# How do filling, charge, statistics and central charge follow from the K-matrix?

## Question

I start from the Lagrangian of an abelian quantum Hall fluid,

$$\mathcal L=-\frac{1}{4\pi}K_{IJ}\,a_I\,da_J+\frac{e}{2\pi}t_I\,A\,da_I+l_I\,a_I\cdot j ,$$

and want to derive the filling factor, the quasiparticle charge, the braiding phases, the number of anyon types and the chiral central charge, with all signs fixed. Three points stop me.

1. Each quasiparticle carries both charge and flux of the $a_I$. If I insert the fields of two quasiparticles into the source term, I get an exchange angle $2\pi\,l^TK^{-1}l$. Why should it be half of this?
2. The vector $l$ takes infinitely many values. In what sense are there $\lvert\det K\rvert$ types?
3. The Lagrangian contains no velocity. How can it determine a heat current along the edge?

What do the formulas give for the 331 state in a wide GaAs well at $\nu=1/2$?

## Answer

### 1. Conventions and premises

Set $\hbar=1$ until it is restored explicitly, and give a history the amplitude $\exp(iS)$. The coordinates are $(x^0,x^1,x^2)=(\text{time},x,y)$, a dot means $\partial_0$, and $\epsilon^{012}=\epsilon^{12}=1$. Repeated indices $\mu,\rho,\lambda$ are summed over $0,1,2$, and $i,j$ over $1,2$. The shorthand is

$$a\,db=\epsilon^{\mu\rho\lambda}a_\mu\partial_\rho b_\lambda ,\qquad a\cdot j=a_\mu j^\mu .$$

The component $A_0$ is minus the electrostatic potential. Thus $B=\partial_xA_y-\partial_yA_x$, $E_i=\partial_iA_0-\partial_0A_i$, and an electric current couples as $A_\mu J^\mu$. The symbol $e$ is the **signed** charge of the carriers, negative for electrons. Orient the $z$ axis so that $eB>0$; "counterclockwise" means as seen from positive $z$.

**Premise 1 (bulk).** The fluid has an energy gap, and below the gap it is described by

$$\mathcal L=-\frac{1}{4\pi}a^TK\,da+\frac{e}{2\pi}A\,t^Tda+\sum_p l_p^Ta\cdot j_p . \tag{1}$$

Here $a$ is a column of $n$ gauge fields, $K$ is a symmetric integer $n\times n$ matrix with $\det K\neq0$, $t$ is an integer vector, and $A$ is a fixed background. Up to Section 5 the fluid fills the plane, and total derivatives of single-valued fields are dropped.

**Premise 2 (quasiparticles).** Quasiparticle $p$ has a label $l_p\in\mathbb Z^n$, a position $\mathbf r_p$ and the current $j_p^\mu=(1,\dot{\mathbf r}_p)\,f(\mathbf r-\mathbf r_p)$. The profile $f$ is rotationally symmetric, integrates to 1 and vanishes outside a small core. Cores do not overlap. The sources have no exchange sign of their own, so every statistical phase comes from (1).

**Premise 3 (local operators).** The $n$ components of

$$\mathcal J^\mu=\frac{1}{2\pi}\epsilon^{\mu\rho\lambda}\partial_\rho a_\lambda \tag{2}$$

are the number currents of the $n$ species of constituent particles. An operator acting in a small region changes their numbers by an integer vector $m$, and each $m\in\mathbb Z^n$ can be produced in this way. Two quasiparticles are of the same *type* when such an operator turns one into the other.

**Premise 4 (edge).** The energy of an edge is a positive definite quadratic form in the tangential components of the gauge fields, measured from their ground-state values, with constant coefficients. Each edge is long and is in equilibrium at one temperature, at which the bulk is taken to stay in its ground state.

### 2. The field equation

The antisymmetry of $\epsilon$ gives

$$a\,db-b\,da=\partial_\rho\left(\epsilon^{\mu\rho\lambda}a_\mu b_\lambda\right),$$

so $a\,db$ and $b\,da$ are interchangeable in the action. Since $K$ is symmetric, the two factors of $a$ in the first term of (1) contribute equally to the variation, which turns $1/4\pi$ into $1/2\pi$. In the second term we move the derivative onto $A$. The result is

$$\delta\mathcal L=\delta a_\mu^T\Big[-K\mathcal J^\mu+\frac{e}{2\pi}\,t\,\epsilon^{\mu\rho\lambda}\partial_\rho A_\lambda+\sum_p l_p\,j_p^\mu\Big].$$

The bracket has to vanish. Because $K$ is invertible, this means

$$\mathcal J^\mu=\frac{e}{2\pi}K^{-1}t\;\epsilon^{\mu\rho\lambda}\partial_\rho A_\lambda+\sum_pK^{-1}l_p\,j_p^\mu . \tag{3}$$

The field strengths of $a$ are therefore fixed point by point by the background and the sources. In particular, a quasiparticle with label $l$ binds the constituent numbers $K^{-1}l$, which need not be integers.

### 3. Filling factor and charge

The electric current is the coefficient of $A_\mu$ in (1), namely $J^\mu=e\,t^T\mathcal J^\mu$. A constituent of species $I$ thus has charge $e\,t_I$. Inserting (3),

$$J^\mu=\frac{e^2}{2\pi}\,t^TK^{-1}t\;\epsilon^{\mu\rho\lambda}\partial_\rho A_\lambda+\sum_p e\,t^TK^{-1}l_p\;j_p^\mu . \tag{4}$$

With the conventions above, the components $\mu=0,1,2$ of $\epsilon^{\mu\rho\lambda}\partial_\rho A_\lambda$ are $(B,\,E_y,\,-E_x)$.

Take first a fluid without quasiparticles. The filling factor $\nu$ is defined as the carrier density $n_e=J^0/e$ divided by the density $eB/2\pi$ of flux quanta. The time component of (4) gives

$$\boxed{\nu=t^TK^{-1}t} \tag{5}$$

The space components give $J^x=\sigma_{xy}E_y$ and $J^y=-\sigma_{xy}E_x$ with $\sigma_{xy}=\nu e^2/2\pi$. With $\hbar$ restored, $n_e=\nu eB/h$ and $\sigma_{xy}=\nu e^2/h$.

Now add a quasiparticle. Its density $j^0$ integrates to 1, so the second term of (4) shows that it carries, on top of the uniform fluid, the charge

$$\boxed{Q=e\,t^TK^{-1}l} \tag{6}$$

The two results are linked. One extra flux quantum $2\pi/e$ threaded through a small region enters the time component of (3) in the same way as a quasiparticle with $l=t$. Equation (6) assigns it the charge $\nu e$, which is the charge that (5) requires per flux quantum.

### 4. Braiding phases

**Separating the background.** Write $a=b+eK^{-1}t\,A$. The first term of (1) then produces the cross term $-(e/2\pi)A\,t^Tdb$, which cancels the cross term from the second. The $A\,dA$ terms have the coefficients $-\nu e^2/4\pi$ and $+\nu e^2/2\pi$. Hence

$$\mathcal L=\frac{\nu e^2}{4\pi}A\,dA+\sum_pQ_p\,A\cdot j_p-\frac{1}{4\pi}b^TK\,db+\sum_pl_p^Tb\cdot j_p . \tag{7}$$

The first term does not involve the quasiparticles. The second gives each one the Aharonov–Bohm phase of a charge $Q_p$, whether or not others are present. The statistics is in the last two terms, which we call $\mathcal L_b$.

**The constraint.** Splitting time from space,

$$b^TK\,db=b_0^TK\epsilon^{ij}\partial_ib_j-\epsilon^{ij}b_i^TK\dot b_j+\epsilon^{ij}b_i^TK\partial_jb_0 .$$

After an integration by parts the third term equals the first, so

$$\mathcal L_b=b_0^T\Big[\sum_pl_p\,j_p^0-\frac{K}{2\pi}\epsilon^{ij}\partial_ib_j\Big]+\frac{1}{4\pi}\epsilon^{ij}b_i^TK\dot b_j+\sum_pl_p^Tb_i\,j_p^i . \tag{8}$$

The field $b_0$ appears linearly and without a time derivative. It is a Lagrange multiplier, and integrating over it sets the bracket to zero:

$$\epsilon^{ij}\partial_ib_j=2\pi\sum_qK^{-1}l_q\,f(\mathbf r-\mathbf r_q). \tag{9}$$

Each quasiparticle thus carries the flux vector $2\pi K^{-1}l_q$. The currents $j_p$ are conserved, so the action is gauge invariant and we may choose $\partial_ib_i=0$. The solution that decays at infinity is, outside the cores,

$$b_i(\mathbf r)=\sum_qK^{-1}l_q\,\partial_i\alpha(\mathbf r-\mathbf r_q),\qquad \nabla\alpha=\frac{(-y,\,x)}{x^2+y^2}, \tag{10}$$

where $\alpha$ is the polar angle. Indeed $\nabla\alpha$ has no divergence or curl away from the origin, and its circulation around the origin is $2\pi$.

**The action on the constraint.** The first term of (8) is now zero. For the second, write the divergence-free field as $b_i=\epsilon^{ij}\partial_j\chi$. Then

$$\epsilon^{ij}b_i^TK\dot b_j=\partial_i\left(\epsilon^{ij}\chi^TK\,\partial_j\dot\chi\right).$$

On a circle of large radius $R$ we have $\chi=O(\ln R)$ and $\partial_j\dot\chi=O(R^{-2})$. The surface term is $O(R^{-1}\ln R)$, so this term integrates to zero too.

In the third term, a quasiparticle's own field is odd about its centre while $f$ is even, so there is no self-interaction. The field of any other quasiparticle is harmonic inside the core, and by the mean value theorem its average with $f$ is its value at the centre. What remains is

$$L_{\rm stat}=\sum_p\sum_{q\ne p}l_p^TK^{-1}l_q\;\dot{\mathbf r}_p\cdot\nabla\alpha(\mathbf r_p-\mathbf r_q).$$

Since $K^{-1}$ is symmetric and $\nabla\alpha$ is odd, the terms $(p,q)$ and $(q,p)$ combine into one containing the relative velocity $\dot{\mathbf r}_p-\dot{\mathbf r}_q$. By the chain rule,

$$L_{\rm stat}=\sum_{p<q}l_p^TK^{-1}l_q\;\dot\alpha_{pq},\qquad \alpha_{pq}=\alpha(\mathbf r_p-\mathbf r_q). \tag{11}$$

The statistical phase of a history is therefore fixed by the total angles through which the relative positions turn, whatever the speed or the shape of the paths. A counterclockwise exchange of two quasiparticles with the same label $l$ turns their relative position by $\pi$. A counterclockwise circuit of $l$ around $l'$ turns it by $2\pi$. The phase factors are $\exp(i\theta)$ and $\exp(i\Theta)$, with

$$\boxed{\theta=\pi\,l^TK^{-1}l,\qquad\Theta=2\pi\,l^TK^{-1}l'} \tag{12}$$

Clockwise paths give the opposite signs.

**Your factor of 2.** Outside the cores, the space components of the field equation read $\partial_ib_0=\dot b_i$. With (10), their decaying solution is

$$b_0=-\sum_qK^{-1}l_q\;\dot{\mathbf r}_q\cdot\nabla\alpha(\mathbf r-\mathbf r_q).$$

Inserting this into $\sum_pl_p^Tb_0\,j_p^0$ gives a second copy of (11), so the source term by itself yields twice the phases (12). But this copy is the first half of the bracket in (8). The other half, which comes from the Chern–Simons term, cancels it by the constraint (9).

### 5. Counting the anyon types

By (3), a quasiparticle holds the constituent numbers $K^{-1}l$. A local operator changes these by $m\in\mathbb Z^n$, and so changes $l$ by $Km$. By Premise 3 the types are the elements of the group $\mathbb Z^n/K\mathbb Z^n$. Bringing two quasiparticles together adds their labels, so fusion is addition in this group.

Braiding gives the same classification. Replacing $l$ by $l+Km$ changes $\Theta$ by $2\pi\,m^Tl'$, a multiple of $2\pi$. Conversely, let two labels that differ by $\Delta l$ have the same $\exp(i\Theta)$ with every $l'$. Taking for $l'$ each unit vector in turn shows that every component of $K^{-1}\Delta l$ is an integer, so $\Delta l$ lies in $K\mathbb Z^n$.

To count the classes, use the Smith normal form. A nonsingular integer matrix can be written $K=UDW$, where $U$ and $W$ are integer matrices of determinant $\pm1$ and $D=\mathrm{diag}(d_1,\dots,d_n)$ has positive integer entries. Both $U$ and $W$ map $\mathbb Z^n$ one-to-one onto itself. Hence $K\mathbb Z^n=UD\,\mathbb Z^n$, and two labels are equivalent when, for each $I$, the $I$th components of their vectors $U^{-1}l$ agree modulo $d_I$. This gives

$$\boxed{\mathbb Z^n/K\mathbb Z^n\cong\mathbb Z_{d_1}\times\dots\times\mathbb Z_{d_n},\qquad\text{number of types}=d_1\cdots d_n=\lvert\det K\rvert} \tag{13}$$

The count includes the trivial type $l=0$.

Charge and exchange angle vary within a type. Under $l\to l+Km$, equations (6) and (12) give

$$Q\to Q+e\,t^Tm,\qquad\theta\to\theta+2\pi\,m^Tl+\pi\,m^TKm . \tag{14}$$

The type thus fixes the charge modulo $e$. The off-diagonal terms of $m^TKm$ come in equal pairs, so $m^TKm$ has the parity of $\sum_IK_{II}m_I$. If all diagonal entries of $K$ are even, the type fixes $\theta$ modulo $2\pi$. If one of them is odd, the corresponding constituent is a fermion, attaching it reverses the sign of $\exp(i\theta)$, and the type fixes $\theta$ modulo $\pi$. In that case (13) counts such a fermion as belonging to the trivial type.

### 6. The edge and the central charge

**The edge action.** Let the fluid occupy $y>0$, with $x$ periodic of length $L$, a static background and no quasiparticles. The direction $+x$ has the fluid on its left, so it is the counterclockwise direction around a droplet. Varying $\mathcal L_b$ now leaves a boundary term proportional to $b_0^TK\,\delta b_x-b_x^TK\,\delta b_0$. We remove it by imposing $b_0=0$ at $y=0$, which also keeps (8) valid without a boundary term.

The constraint (9) says that $b_i$ has no curl, so $b_i=\partial_i\phi$ with a column $\phi$ of $n$ scalar fields. The surviving term of (8) contains

$$\epsilon^{ij}\partial_i\phi^TK\,\partial_j\dot\phi=\partial_y\left(\partial_x\phi^TK\dot\phi\right)-\partial_x\left(\partial_y\phi^TK\dot\phi\right).$$

The last term integrates to zero around the edge. The other one, integrated over $y>0$, gives $-\partial_x\phi^TK\dot\phi$ at $y=0$. The interior values of $\phi$ have dropped out, and its boundary value is a dynamical field. Subtracting the edge energy of Premise 4,

$$S_{\rm edge}=-\frac{1}{4\pi}\int dx^0\,dx\left(\partial_x\phi^TK\dot\phi+\partial_x\phi^TV\,\partial_x\phi\right), \tag{15}$$

where $V$ is real, symmetric and positive definite. Its entries are velocities, and they are additional data that (1) does not contain.

**Normal modes.** The symmetric matrix $V^{-1/2}KV^{-1/2}$ is diagonalised by an orthogonal matrix $O$. Its eigenvalues $\eta_1,\dots,\eta_n$ are nonzero because $\det K\neq0$. Put

$$\phi=M\xi,\qquad M=V^{-1/2}\,O\;\mathrm{diag}\left(\lvert\eta_\beta\rvert^{-1/2}\right).$$

Then $M^TKM=\mathrm{diag}(s_\beta)$ with $s_\beta=\mathrm{sgn}\,\eta_\beta$, and $M^TVM=\mathrm{diag}(v_\beta)$ with $v_\beta=1/\lvert\eta_\beta\rvert$. The action separates into $n$ branches:

$$S_{\rm edge}=-\frac{1}{4\pi}\sum_\beta\int dx^0\,dx\left[s_\beta\,\partial_x\xi_\beta\,\dot\xi_\beta+v_\beta(\partial_x\xi_\beta)^2\right]. \tag{16}$$

The equation of motion is $(\partial_0+s_\beta v_\beta\partial_x)\,\partial_x\xi_\beta=0$. Branch $\beta$ therefore travels with the velocity $s_\beta v_\beta=1/\eta_\beta$, and these velocities are the eigenvalues of $K^{-1}V$.

By Sylvester's law of inertia, the congruence $K\to M^TKM$ preserves the numbers $n_+$ and $n_-$ of positive and negative eigenvalues. So for every admissible $V$ there are $n_+$ counterclockwise branches and $n_-$ clockwise ones.

**Quantisation.** For one branch, expand in the wave numbers $k=2\pi/L,\,4\pi/L,\dots$:

$$\xi=\sum_{k>0}\sqrt{\frac{2\pi}{kL}}\left[\gamma_k\exp(iskx)+\gamma_k^*\exp(-iskx)\right].$$

The $x$ integral in (16) gives the Lagrangian

$$\sum_{k>0}\left[\frac i2\left(\gamma_k^*\dot\gamma_k-\gamma_k\dot\gamma_k^*\right)-vk\,\gamma_k^*\gamma_k\right].$$

This describes one harmonic oscillator of frequency $vk$ for each $k>0$. For $L\to\infty$ the sum becomes $L\int dk/2\pi$, and the single $k=0$ degree of freedom drops out of the energy per unit length.

**Heat current.** Restore $\hbar$. At temperature $T$ each oscillator has the Bose occupation, and its energy moves with the velocity $s_\beta v_\beta$. Relative to the ground state, the counterclockwise energy current is

$$J_E=\sum_\beta s_\beta v_\beta\int_0^\infty\frac{dk}{2\pi}\,\frac{\hbar v_\beta k}{\exp(\hbar v_\beta k/k_BT)-1}=\sum_\beta s_\beta\frac{(k_BT)^2}{h}\int_0^\infty\frac{u\,du}{\exp u-1}.$$

The substitution $u=\hbar v_\beta k/k_BT$ has removed the velocities, which answers your third point. A faster branch transports its energy faster, but its thermal energy per unit length is smaller by the same factor. The last integral is $\pi^2/6$.

The chiral central charge $c$ is defined as the coefficient in

$$J_E=c\,\frac{\pi^2k_B^2T^2}{6h}, \tag{17}$$

so that one counterclockwise free boson has $c=1$. Comparison gives $c=\sum_\beta s_\beta$, that is,

$$\boxed{c=n_+-n_-=\text{signature of }K} \tag{18}$$

The two edges of a strip run in opposite directions. If their temperatures are $T+\delta T$ and $T$, the net heat current is $\kappa\,\delta T$ to first order in $\delta T$, with the thermal Hall conductance

$$\kappa=\frac{dJ_E}{dT}=c\,\frac{\pi^2k_B^2T}{3h}. \tag{19}$$

Equations (5), (6), (12) and (13) hold under Premises 1 to 3. Equations (18) and (19) require Premise 4 as well.

### 7. The 331 state in a wide GaAs well

Model the well as two equal layers of spin-polarised electrons, one along each wall, with no tunnelling between them. Assume that they form the gapped 331 state, specified by the assumed entries $K_{11}=K_{22}=$ 3 and $K_{12}=K_{21}=$ 1 and by the constituent charge $e$ in each layer:

$$K=\begin{pmatrix}3&1\\1&3\end{pmatrix},\qquad t=\begin{pmatrix}1\\1\end{pmatrix},\qquad\text{so that}\quad K^{-1}=\frac18\begin{pmatrix}3&-1\\-1&3\end{pmatrix}.$$

The results below belong to this model.

**Filling.** Since $K^{-1}t=(1/4,\,1/4)^T$, each layer has filling $1/4$, and (5) gives $\nu=1/2$.

**Quasiparticles.** For $l=(l_1,l_2)^T$, equations (6) and (12) become

$$Q=\frac e4\,(l_1+l_2),\qquad\theta=\frac\pi8\left(3l_1^2-2l_1l_2+3l_2^2\right).$$

The label $(1,0)$ binds $3/8$ of an electron in the first layer and $-1/8$ in the second, for a total charge $e/4$. The label $(3,1)$, the first column of $K$, has $Q=e$ and $\theta=3\pi$. It is an electron in the first layer.

**Types.** There are $\det K=8$ types. The integer $g=l_1-3l_2$ modulo 8 is unchanged when either column of $K$ is added to $l$, and it takes all eight values. It therefore labels the types, and the fusion group is $\mathbb Z_8$. The table gives one representative of each.

| $g$ | $l$ | $Q/e$ | $\theta/\pi$ | $\Theta/\pi$ with $l'=(1,0)$ |
|---|---|---|---|---|
| 0 | $(0,0)$ | $0$ | $0$ | $0$ |
| 1 | $(1,0)$ | $1/4$ | $3/8$ | $3/4$ |
| 2 | $(-1,-1)$ | $-1/2$ | $1/2$ | $-1/2$ |
| 3 | $(0,-1)$ | $-1/4$ | $3/8$ | $1/4$ |
| 4 | $(1,-1)$ | $0$ | $1$ | $1$ |
| 5 | $(0,1)$ | $1/4$ | $3/8$ | $-1/4$ |
| 6 | $(1,1)$ | $1/2$ | $1/2$ | $1/2$ |
| 7 | $(-1,0)$ | $-1/4$ | $3/8$ | $-3/4$ |

The entries of the last column are all different modulo 2, so braiding with $(1,0)$ identifies the type. The diagonal of $K$ is odd, so the type fixes $\theta$ modulo $\pi$. For example, adding an electron to the neutral fermion $(1,-1)$ gives $(4,0)$, which has the same $g$ but $\theta=6\pi$, in agreement with (14).

**Edge.** The eigenvalues of $K$ are 4 and 2, with eigenvectors $(1,1)$ and $(1,-1)$. Both are positive, so $c=2$. For an edge with the assumed values $V_{11}=V_{22}=$ 200 km/s and $V_{12}=$ 160 km/s, the symmetric branch moves at $(V_{11}+V_{12})/4=$ 90 km/s and the antisymmetric branch at $(V_{11}-V_{12})/2=$ 20 km/s, both counterclockwise.

The plot below shows, for each of these two branches at $T=$ 30 mK, the energy current carried by the modes with wave numbers up to $k$. The slow branch is thermally occupied up to wave numbers 4.5 times as large as the fast one, so its curve is shifted to the right. Both level off at the same value $\pi^2k_B^2T^2/6h$: the velocity decides which modes carry the heat, but not how much the branch carries in total.

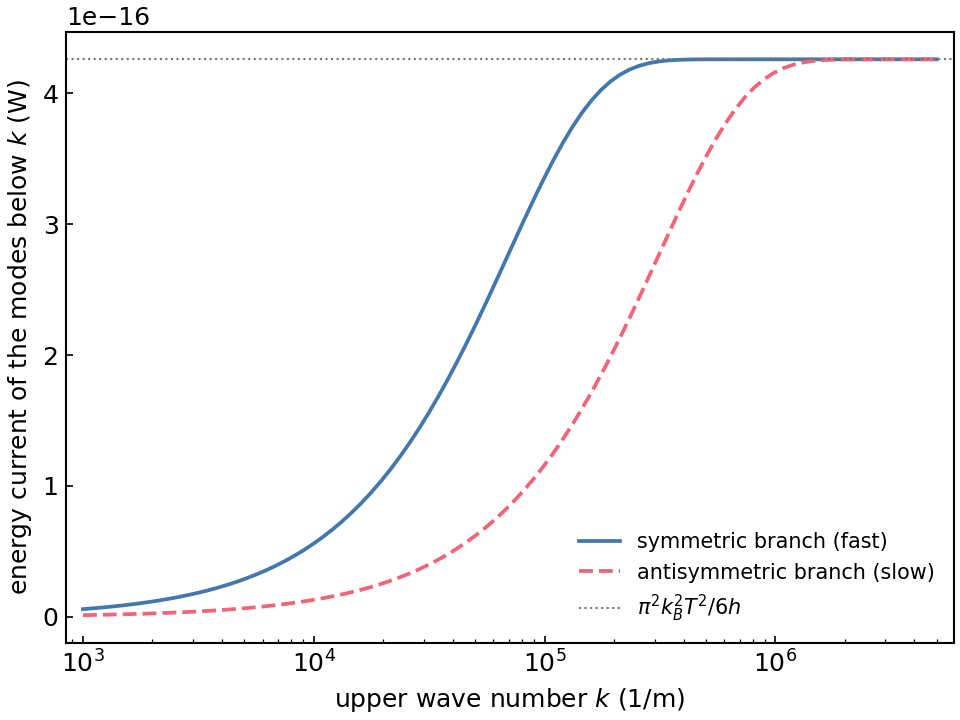

**Numbers.** Take a total density of 1.5 × 10¹¹ cm⁻² and a temperature of 30 mK.

- The filling $\nu=1/2$ is reached at $\lvert B\rvert=n_eh/(\nu\lvert e\rvert)=$ 12.4 T.
- The Hall resistance has the magnitude $h/(\nu e^2)=$ 51626 Ω.
- The quasiparticle $(1,0)$ has a charge of magnitude 4.01 × 10⁻²⁰ C and an exchange angle of 67.5°. Taking it counterclockwise around $(0,1)$ gives a statistical phase of −45°.
- Each edge branch carries the energy current 4.26 × 10⁻¹⁶ W despite the different speeds, and by (17) the edge carries 8.52 × 10⁻¹⁶ W in total.
- By (19), the thermal Hall conductance is $\kappa=$ 5.68 × 10⁻¹⁴ W/K.